# Defect-tail exponent from two geometrically similar combs

## Problem

Two kinds of interdigitated Cu comb are made in the same metal level. Each comb covers the area $A$ = 1 mm² and has the ratio $r=w/s$ = 1 of finger width $w$ to spacing $s$. Comb 1 has the spacing $s_1$ = 50 nm and comb 2 the spacing $s_2$ = 100 nm. Of $n$ = 2000 combs of each kind, the fractions $Y_1$ = 0.70 and $Y_2$ = 0.91 are free of shorts; these are readings made up for the exercise. The defect diameters $x$ follow a power law $x^{-p}$. Find the exponent $p$.

Work with the following premises.

1. A defect is a conducting disc of diameter $x$. It causes a short when it touches two neighbouring fingers, which belong to opposite electrodes. No other kind of failure is counted.
2. The defect centres form a uniform Poisson process, and the diameters are independent of the positions and of one another.
3. The mean number of defects per unit area with diameter between $x$ and $x+dx$ is $D(x)\,dx$, where
$$D(x)=K\,x^{-p},\qquad p>1, \tag{1}$$
for every $x\ge x_0$ = 25 nm. The amplitude $K$ and the exponent $p$ are the same for both combs.
4. Each comb is treated as a piece of a periodic array of straight lines. Finger ends and the outer border are left out.

## Common starting point

The critical area $A_c(x)$ is the area of the set of centre positions at which a defect of diameter $x$ causes a short. By the thinning theorem for Poisson processes, the number of such defects on one comb is Poisson distributed. Its mean $m$ and the probability $Y$ that it is zero are

$$m=\int A_c(x)\,D(x)\,dx,\qquad Y=e^{-m}. \tag{2}$$

A disc smaller than the spacing cannot touch two fingers. Since both spacings exceed $x_0$, the integral samples the pure tail (1) in both combs.

The readings give $m_1=-\ln Y_1$ = 0.357 and $m_2=-\ln Y_2$ = 0.0943, so that $m_1/m_2$ = 3.78. Define the logarithmic slope

$$b=\frac{\ln(m_1/m_2)}{\ln(s_2/s_1)}. \tag{3}$$

Its value is $b$ = 1.92. The remaining task is to relate $b$ to $p$.

## A wrong attempt

**The following four lines contain an error, and the answer they reach is wrong.**

**Line W1.** Consider one gap of width $s$ and length $L$ between two wires. A disc whose centre lies at the distance $|y|$ from the midline of the gap reaches both wires if $|y|\le (x-s)/2$. The critical region is a band of width $x-s$, so $A_c(x)=L\,(x-s)$ for $x\ge s$.

**Line W2.** Insert this in Eq. (2), with $L$ standing for the total gap length of the comb. For $p>2$ the integral converges:

$$m=KL\int_s^\infty (x-s)\,x^{-p}\,dx=KL\,s^{2-p}\left(\frac1{p-2}-\frac1{p-1}\right)=\frac{KL\,s^{2-p}}{(p-1)(p-2)}. \tag{4}$$

**Line W3.** The two combs are equally large and see the same defects, so the factor $KL$ cancels from the ratio:

$$\frac{m_1}{m_2}=\left(\frac{s_2}{s_1}\right)^{p-2}\qquad\text{(wrong for these combs).}$$

**Line W4.** Taking logarithms gives $b=p-2$. The attempt therefore reports the exponent $p_{\mathrm w}=2+b$ = 3.92 **(wrong)**.

## The symptom

The reported exponent does not reproduce the readings from which it was obtained. To see this, evaluate Eq. (4) for each comb with its actual gap length. A periodic array has one gap per pitch $w+s$, so an area $A$ holds the gap length

$$L=\frac{A}{w+s}=\frac{A}{(1+r)\,s}. \tag{5}$$

This gives $L_1$ = 10 m and $L_2$ = 5 m. With the exponent $p_{\mathrm w}$, the attempt's own Eq. (4) then predicts

$$\frac{m_1}{m_2}=\frac{L_1}{L_2}\left(\frac{s_2}{s_1}\right)^{p_{\mathrm w}-2}=\left(\frac{s_2}{s_1}\right)^{b+1}.$$

The predicted ratio is 7.56, twice the ratio 3.78 of the readings. If $K$ is fixed so that comb 2 is reproduced, comb 1 should have the mean 0.713 and the yield 0.49. Its yield is 0.70.

Sampling scatter cannot account for this mismatch. The two parameters $K$ and $p$ were to be fitted to two readings, so a consistent solution returns both readings. By Eq. (3) the ratio of the readings is $(s_2/s_1)^b$, and the back-substitution overshoots it by the factor $s_2/s_1$ whatever the readings are.

## The faulty line

The faulty line is **W3**. It cancels $L$, although the quantity that the combs share is $A$. By Eq. (5), halving the spacing at fixed $r$ and $A$ doubles the gap length. The factor $L\propto 1/s$ carries one power of the spacing, and W3 discards that power.

The exponent $p-2$ belongs to a different pair of structures: two isolated wire pairs of equal length, in a tail with $p>2$. For them Eq. (4) holds as written and $L$ does cancel.

Line W2 has a second defect when it is applied to a comb. It adds the bands of all gaps even where they overlap, so it counts a large disc once for every gap that the disc bridges. The derivation below shows that this changes $m$ by a factor common to both combs, which has no effect on the extracted exponent.

## The mended derivation

**Step 1: critical area of a comb.** Each gap has a critical band of width $x-s$ about its midline, as in W1. The midlines repeat with the pitch $w+s$. Neighbouring bands meet when $x-s=w+s$, that is at $x=2s+w=(2+r)s$, and a larger disc causes a short wherever its centre falls. Hence $A_c(x)=A\,\theta(x/s)$, where, with $u=x/s$,

$$\theta(u)=\begin{cases}0, & u\le 1,\\[2pt] \dfrac{u-1}{1+r}, & 1<u<2+r,\\[6pt] 1, & u\ge 2+r.\end{cases} \tag{6}$$

Combs with equal $r$ have the same function $\theta$. This is the step that uses their geometric similarity.

**Step 2: scaling of the mean.** Insert Eqs. (1) and (6) in Eq. (2) and substitute $x=su$:

$$m=AK\int_s^\infty\theta(x/s)\,x^{-p}\,dx=AK\,s^{1-p}\int_1^\infty\theta(u)\,u^{-p}\,du. \tag{7}$$

Because $0\le\theta\le1$, the last integral converges for $p>1$. It depends on $p$ and $r$ and does not contain $s$.

**Step 3: the prefactor.** Integrate by parts, using the antiderivative $-u^{1-p}/(p-1)$ of $u^{-p}$. The boundary terms vanish, since $\theta(1)=0$ and $u^{1-p}\to0$ at infinity. The derivative of $\theta$ equals $1/(1+r)$ between $1$ and $2+r$ and is zero elsewhere. Therefore

$$m=\frac{AK\,s^{1-p}}{p-1}\,H(p,r),\qquad H(p,r)=\frac1{1+r}\int_1^{2+r}u^{1-p}\,du. \tag{8}$$

The remaining integral is elementary:

$$H(p,r)=\frac{1-(2+r)^{2-p}}{(1+r)(p-2)}\quad(p\ne2),\qquad H(2,r)=\frac{\ln(2+r)}{1+r}. \tag{9}$$

**Step 4: the ratio.** The two combs share $A$, $K$, $p$ and $r$, so every factor of Eq. (8) except $s^{1-p}$ cancels:

$$\frac{m_1}{m_2}=\left(\frac{s_2}{s_1}\right)^{p-1},\qquad\boxed{\,p=1+\frac{\ln(m_1/m_2)}{\ln(s_2/s_1)}\,} \tag{10}$$

The readings give $p=1+b$ = **2.92**. Equation (10) holds under premises 1 to 4 for combs of equal area and equal $r$ whose spacings both lie in the tail.

**Check against the pair formula.** For $p>2$, replacing $A$ by $(1+r)sL$ in Eq. (8) gives

$$m=\frac{KL\,s^{2-p}}{(p-1)(p-2)}\left[1-(2+r)^{2-p}\right].$$

This is Eq. (4) multiplied by a bracket that removes the multiple counting of large discs. The bracket equals 0.636 for both combs and cancels from their ratio. The ratio of the readings thus splits into the factor $(s_2/s_1)^{p-2}$ = 1.89 from the mean per unit gap length and the factor $L_1/L_2=2$ from the gap length. The attempt assigned both factors to the size distribution.

**Check in a limit.** As $p$ falls to 2, line W3 makes the two means equal. Equation (6) rules this out: the critical area of comb 1 is at least that of comb 2 for every diameter, and it is larger for $s_1<x<(2+r)s_2$. Both means are finite at $p=2$, so their ratio must exceed 1. Equation (10) gives $s_2/s_1$, as required.

## Size of the error

### The exponent

Subtracting Eq. (10) from line W4 gives

$$p_{\mathrm w}-p=(2+b)-(1+b)=1.$$

The error is one unit whenever Eq. (10) applies, that is, for two distinct spacings in the tail and readings with finite $b>0$. Here it turns 2.92 into 3.92, an overestimate of 34 %.

To compare this with the sampling error, let all tested combs fail independently. Each yield estimate is then a binomial fraction with variance $Y(1-Y)/n$. Since $d\ln m/dY=-1/(Ym)$, propagation to first order in the fluctuations of the yields gives the standard error

$$\sigma_p=\frac1{\ln(s_2/s_1)}\sqrt{\frac{1-Y_1}{nY_1m_1^2}+\frac{1-Y_2}{nY_2m_2^2}}. \tag{11}$$

Its value is 0.12, so the slip amounts to 8.1 standard errors. Testing more combs reduces $\sigma_p$ as $n^{-1/2}$ and leaves the slip unchanged.

### Predicted yields

Suppose that the reported exponent is passed to the correct critical-area formula (8), with the amplitude fixed on comb 2. For a similar comb of area $A$ and spacing $s\ge x_0$, the correct mean and the mean obtained with $p_{\mathrm w}$ are

$$m(s)=m_2\left(\frac{s_2}{s}\right)^{p-1},\qquad m_{\mathrm w}(s)=m_2\left(\frac{s_2}{s}\right)^{p_{\mathrm w}-1}=\frac{s_2}{s}\,m(s). \tag{12}$$

| Spacing (nm) | Correct $m$ | Wrong $m_{\mathrm w}$ | Correct yield | Wrong yield |
|---|---|---|---|---|
| 25 | 1.35 | 5.40 | 0.260 | 0.00454 |
| 50 | 0.357 | 0.713 | 0.700 | 0.490 |
| 100 | 0.0943 | 0.0943 | 0.910 | 0.910 |
| 200 | 0.0249 | 0.0125 | 0.975 | 0.988 |

The wrong exponent understates the yield at spacings below $s_2$ and overstates it at spacings above $s_2$.

The correct mean passes through both readings, while the wrong mean falls more steeply and lies above the reading of comb 1 by the factor $s_2/s_1=2$. The two lines are Eq. (12) on logarithmic axes, for similar combs with $A$ = 1 mm² and $r$ = 1, both calibrated on comb 2 at $s_2$ = 100 nm. They fall with slopes of magnitude $p-1$ = 1.92 and $p_{\mathrm w}-1$ = 2.92.

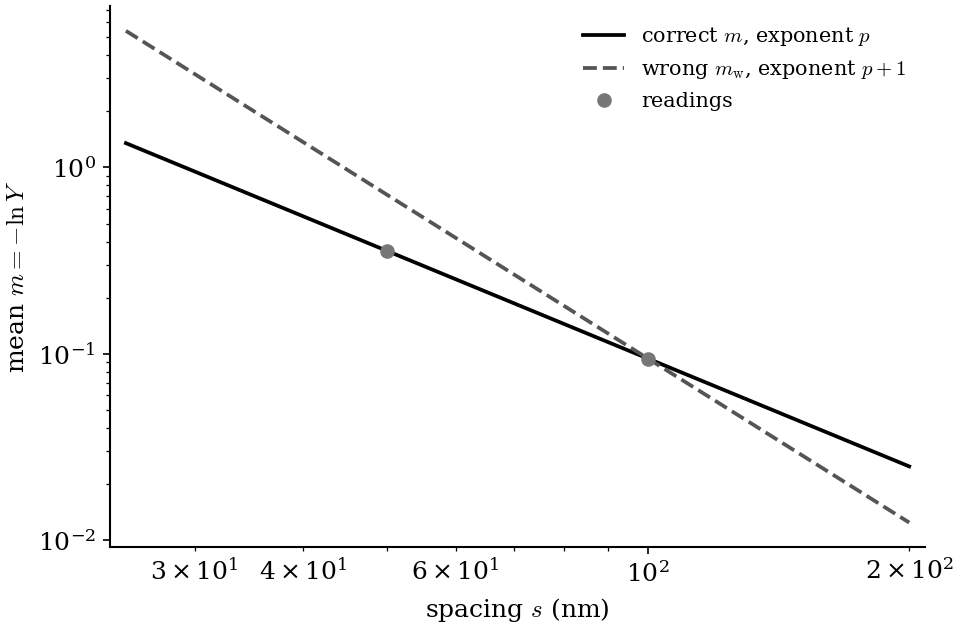

If the faulty law W3 is used both to extract the exponent and to extrapolate, the two errors cancel, because $p_{\mathrm w}-2=p-1=b$. A third comb of the same area and the same $r$ therefore cannot expose the slip through that extrapolation. The error appears once $p_{\mathrm w}$ is used as the exponent of the size distribution.

### Inferred defect densities

The density of defects with diameter above $x\ge x_0$ is $C(x)=Kx^{1-p}/(p-1)$. Equation (8) reads $m=A\,C(s)\,H(p,r)$, so calibration on comb 2 gives

$$C(x)=\frac{m_2}{A\,H(p,r)}\left(\frac{s_2}{x}\right)^{p-1},\qquad\frac{C_{\mathrm w}(x)}{C(x)}=\frac{H(p,r)}{H(p+1,r)}\,\frac{s_2}{x}, \tag{13}$$

where $C_{\mathrm w}$ is the same expression evaluated with $p_{\mathrm w}=p+1$. Equation (9) gives $H(p,r)$ = 0.346 and $H(p+1,r)$ = 0.229.

| Diameter $x$ (nm) | Correct $C$ (cm⁻²) | Wrong $C_{\mathrm w}$ (cm⁻²) | $C_{\mathrm w}/C$ |
|---|---|---|---|
| 50 | 103 | 312 | 3.02 |
| 100 | 27.3 | 41.2 | 1.51 |
| 500 | 1.24 | 0.375 | 0.302 |

The two densities agree at $x=s_2H(p,r)/H(p+1,r)$ = 151 nm. The wrong exponent overstates $C(x)$ below this diameter and understates it above; for defects larger than 500 nm it is too low by a factor of 3.3.

## Answer

The tail exponent is $p=1+\ln(m_1/m_2)/\ln(s_2/s_1)$ = **2.92**, with a first-order standard error of 0.12. The value 3.92 is too large by one because it treats combs of equal area as wire pairs of equal length.